# Removal of a graded hydrogen-modified nitride layer

Dear colleague,

When hydrogen modification fades gradually with depth, a removal step that also attacks pristine nitride has no built-in stopping depth. Its depth after a long over-etch is the pristine loss plus a fixed offset, $L\ln(1+s)$. Below I derive the depth at every time, obtain the offset from it, and bound the error made by using the long-time form.

## Premises and conventions

Depth $x$ is measured from the nitride surface at the start of the removal step, positive into the film. The position of the moving surface is $z(t)$, with $z(0)=0$. The symbol $\ln$ denotes the natural logarithm. The model rests on five premises.

1. The surface stays flat and recedes along its normal, so one coordinate describes it, and $z$ is treated as continuous.
2. The modification step has left a hydrogen-induced change of concentration $c(x)=c_0e^{-x/L}$, with $c_0>0$ and decay length $L>0$.
3. This profile is frozen during removal: hydrogen neither moves nor leaves ahead of the surface, and no new modification occurs.
4. The removal speed is set by the material at the surface and is linear in its modification, $v=r_u+k\,c(z)$. Here $r_u>0$ is the speed on pristine nitride and $k>0$ is a constant. Reactant supply and temperature are steady, and removal starts without delay.
5. The film is thicker than the depth reached, so the surface stays inside nitride.

Define the dimensionless enhancement

$$s=\frac{k c_0}{r_u}>0 .$$

Inserting the profile into the speed law gives

$$v(z)=r_u\left(1+s\,e^{-z/L}\right). \tag{1}$$

The speed is $r_u(1+s)$ at the original surface and tends to $r_u$ deep in the film. Thus $1+s$ is the ratio of the speed on the most strongly modified material to that on pristine nitride.

## From local speed to depth

The surface moves at the local speed, so

$$\frac{dz}{dt}=r_u\left(1+s\,e^{-z/L}\right),\qquad z(0)=0. \tag{2}$$

The right-hand side is positive, so we may divide by it and add up the time spent at each depth:

$$r_u t=\int_0^z\frac{dx}{1+s\,e^{-x/L}} .$$

Multiply the numerator and denominator of the integrand by $e^{x/L}$:

$$r_u t=\int_0^z\frac{e^{x/L}}{e^{x/L}+s}\,dx .$$

Now substitute $w=e^{x/L}+s$. Then $dw=e^{x/L}dx/L$, which means $e^{x/L}dx=L\,dw$. The limits $x=0$ and $x=z$ become $w=1+s$ and $w=e^{z/L}+s$. Hence

$$r_u t=L\int_{1+s}^{e^{z/L}+s}\frac{dw}{w}
=L\ln\frac{e^{z/L}+s}{1+s}. \tag{3}$$

Equation (3) gives the time needed to reach a chosen depth. To invert it, divide by $L$, exponentiate, and multiply by $1+s$:

$$e^{z/L}+s=(1+s)e^{r_u t/L}.$$

Subtracting $s$ and taking the logarithm yields

$$\boxed{\,z(t)=L\ln\left[(1+s)e^{r_u t/L}-s\right]\,}. \tag{4}$$

The logarithm is defined for every $t\ge0$: its argument equals 1 at $t=0$ and increases with time. The initial condition is therefore met. The solution is also unique, because the time in (3) increases strictly with $z$ and grows without bound, so each time corresponds to one depth.

We can verify (4) by differentiation. With the shorthand $\tau=r_u t/L$,

$$\frac{dz}{dt}=r_u\frac{(1+s)e^\tau}{(1+s)e^\tau-s}.$$

The denominator is $e^{z/L}$, and the numerator is $e^{z/L}+s$. Their ratio is $1+s e^{-z/L}$, which returns equation (2).

## How the fast removal fades

Dividing the numerator and denominator of the last expression by $(1+s)e^\tau$ gives the speed as a function of time:

$$v(t)=\frac{r_u}{1-q e^{-\tau}},\qquad q=\frac{s}{1+s},\qquad 0<q<1. \tag{5}$$

As $t$ increases, $e^{-\tau}$ falls, the denominator rises towards 1, and the speed falls towards $r_u$. The surface passes continuously from fast removal to pristine loss.

The same transition can be read as a rate of slowing. By the chain rule, $dv/dt=v\,dv/dz$. Equation (1) gives $dv/dz=-(r_u s/L)e^{-z/L}=-(v-r_u)/L$, so

$$\frac{dv}{dt}=-\frac{v\,(v-r_u)}{L}. \tag{6}$$

Both factors in the numerator are positive. The speed therefore decreases throughout the step, and the slowing weakens as the excess speed $v-r_u$ disappears.

At the start, $v=r_u(1+s)$ and $v-r_u=r_us$. Equation (6) then fixes the second derivative of $z$, and the short-time expansion is

$$z=r_u(1+s)t-\frac{r_u^2s(1+s)}{2L}t^2+O(t^3).$$

The ratio of the quadratic term to the linear one has magnitude $s r_u t/(2L)$. For large $s$, the initial slope thus ceases to describe the depth while $r_ut$ is still a small fraction of $L$.

## The long over-etch

For $r_ut\gg L$, factor the growing exponential out of the logarithm in (4):

$$(1+s)e^\tau-s=(1+s)e^\tau\left(1-qe^{-\tau}\right).$$

The logarithm of this product is a sum, and $L\tau=r_ut$, so

$$z(t)=r_ut+L\ln(1+s)-\delta(t),\qquad
\delta(t)=-L\ln\left(1-qe^{-\tau}\right). \tag{7}$$

Nothing has been neglected in (7). The long-time form follows by dropping $\delta$:

$$z_\infty(t)=r_ut+L\ln(1+s). \tag{8}$$

To bound what was dropped, set $y=qe^{-\tau}$, which lies between 0 and 1, and write

$$-\ln(1-y)=\int_0^y\frac{du}{1-u}.$$

On this interval the integrand lies between 1 and $1/(1-y)$. The integral therefore lies between $y$ and $y/(1-y)$. The upper bound increases with $y$, and $y<e^{-\tau}$ because $q<1$. It follows that

$$Lqe^{-\tau}<\delta(t)<\frac{L}{e^\tau-1}. \tag{9}$$

The upper bound does not contain $s$. The condition $r_ut\gg L$ is thus sufficient for (8) at any positive enhancement, with an error that is small compared with $L$. Since $\delta>0$, equation (8) slightly overestimates the depth.

The remaining excess speed obeys the same upper bound in relative form. From (5),

$$\frac{v-r_u}{r_u}=\frac{qe^{-\tau}}{1-qe^{-\tau}}<\frac{1}{e^\tau-1}.$$

Depth and speed therefore approach their long-time forms together.

## Where the offset comes from

The offset can be found without solving for $z(t)$. While the surface crosses a slice $dx$, it spends a time $dx/v(x)$. Pristine nitride would recede by $r_u\,dx/v(x)$ in that time. The slice thus contributes an extra depth of $(1-r_u/v)\,dx$. Summing over the whole graded profile gives

$$\int_0^\infty\left(1-\frac{r_u}{v(x)}\right)dx
=\int_0^\infty\frac{s e^{-x/L}}{1+s e^{-x/L}}\,dx .$$

Put $p=s e^{-x/L}$, so that $dp=-p\,dx/L$ and $p\,dx=-L\,dp$. The limits run from $p=s$ to $p=0$. Reversing them removes the minus sign:

$$L\int_0^s\frac{dp}{1+p}=L\ln(1+s). \tag{10}$$

This agrees with (8). The offset is the accumulated head start gained in modified material, and the graded profile has no sharp lower boundary to which it could correspond.

Two consequences follow for the modification step. First, suppose $c_0$ is doubled at fixed $L$, $k$ and $r_u$. Then $s$ doubles, and the offset grows by

$$L\ln\frac{1+2s}{1+s}<L\ln2,$$

because $1+2s<2(1+s)$. Second, suppose $L$ is doubled at fixed $s$. Then the offset itself doubles. For large $s$, the long-time depth responds far more strongly to a deeper profile than to a richer surface.

## When has the surface reached steady loss?

Choose a tolerance $\varepsilon$ with $0<\varepsilon<s$, and call the loss steady once the excess speed has fallen to $\varepsilon r_u$. By (1), this happens when $s e^{-z/L}=\varepsilon$, at the depth

$$z_\varepsilon=L\ln\frac{s}{\varepsilon}. \tag{11}$$

Inserting $e^{z_\varepsilon/L}=s/\varepsilon$ into (3) gives the corresponding time:

$$t_\varepsilon=\frac{L}{r_u}\ln\frac{s(1+\varepsilon)}{(1+s)\varepsilon}. \tag{12}$$

As $s$ grows, the depth $z_\varepsilon$ grows without bound. The time does not: since $s/(1+s)<1$, it stays below $(L/r_u)\ln[(1+\varepsilon)/\varepsilon]$. Because $s/(1+s)$ increases with $s$, stronger modification makes the transition both deeper and later, but the time remains within this bound.

## Reading the parameters from your depths

Suppose you measure depths $z_1$ and $z_2$ at two long times $t_1<t_2$ in the same removal conditions. Subtracting (7) at the two times gives

$$\frac{z_2-z_1}{t_2-t_1}=r_u+\frac{\delta(t_1)-\delta(t_2)}{t_2-t_1}.$$

Since $\delta$ is positive and decreases with time, this slope exceeds $r_u$. By (9), the excess is smaller than

$$\frac{L}{(e^{r_ut_1/L}-1)(t_2-t_1)}.$$

The slope therefore yields $r_u$ when the first time already satisfies $r_ut_1\gg L$ and the times are well separated. Extrapolating the long-time line to $t=0$ yields the offset $B=L\ln(1+s)$.

The intercept fixes one combination of $L$ and $s$, so the long-time line cannot separate them. An initial speed $v_0=r_u(1+s)$ supplies the missing relation:

$$1+s=\frac{v_0}{r_u},\qquad L=\frac{B}{\ln(v_0/r_u)}.$$

This step needs an accurate excess $v_0-r_u=r_us$. By the short-time expansion, taking $z/t$ for $v_0$ lowers this excess by the fraction $(1+s)r_ut/(2L)$ to leading order, so $v_0$ must come from times short enough that $(1+s)r_ut/(2L)\ll1$.

## Would perfect selectivity stop the etch?

Let the pristine speed tend to zero while $a=kc_0=s r_u$ and the time $t$ stay fixed. Expanding the exponential in (4) gives

$$(1+s)e^{r_ut/L}-s
=1+\frac{(r_u+a)t}{L}+O(r_u)
\longrightarrow 1+\frac{at}{L}.$$

The depth becomes

$$z(t)=L\ln\left(1+\frac{at}{L}\right),$$

which satisfies $dz/dt=a e^{-z/L}$, the speed law without pristine loss. It still grows without bound, though logarithmically. An exponential profile therefore gives no finite stopping depth under the linear speed law, even if pristine nitride is untouched. A positive $r_u$ replaces this logarithmic creep at long times by the linear loss in (8).

## A numerical illustration of the long over-etch

Take a model nitride film 60 nm thick and a removal step lasting 1000 s. The assumed parameters are a pristine speed $r_u$ of 0.02 nm/s, a decay length $L$ of 2 nm and an enhancement $s$ of 30. The results belong to this model film.

The ratio $r_ut/L$ is 10.0, which places the step in the long over-etch regime. The contributions to equation (7) are:

| Quantity | Value |
|---|---|
| Pristine loss $r_ut$ | 20.00 nm |
| Offset $L\ln(1+s)$ | 6.868 nm |
| Correction $\delta$ | 8.79 × 10⁻⁵ nm |
| Total depth $z$ | 26.87 nm |

The total depth is less than the film thickness, as premise 5 requires. Counting pristine loss alone would miss the offset, which is 25.6 percent of the total. Multiplying the initial speed by the full time would instead predict 620 nm, more than the whole film.

The full depth rises steeply at first, then bends over and merges from below with the long-time line (8), which runs parallel to the pristine loss at a distance $L\ln(1+s)$. The three depths are plotted against time over the first half of the removal step, with $r_u$ = 0.02 nm/s, $L$ = 2 nm and $s$ = 30 held fixed.

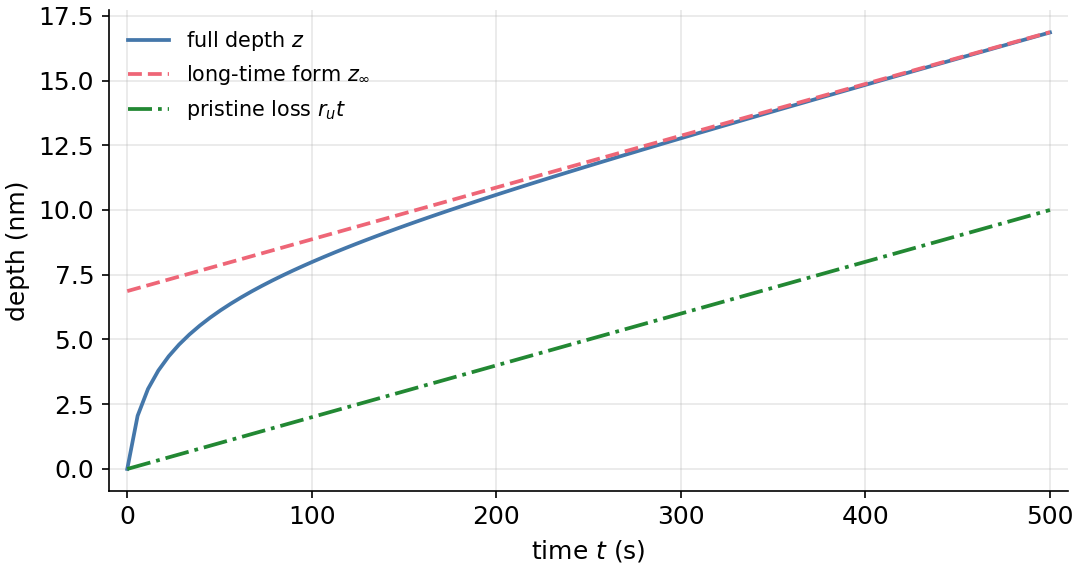

For a tolerance $\varepsilon$ of 0.01, equations (11) and (12) place the start of steady loss at a depth of 16.01 nm and a time of 458 s. The rest of the step removes a further 10.86 nm at nearly the pristine speed. At the end, the relative excess speed has fallen to 4.39 × 10⁻⁵, so each additional second removes 0.0200 nm of nitride.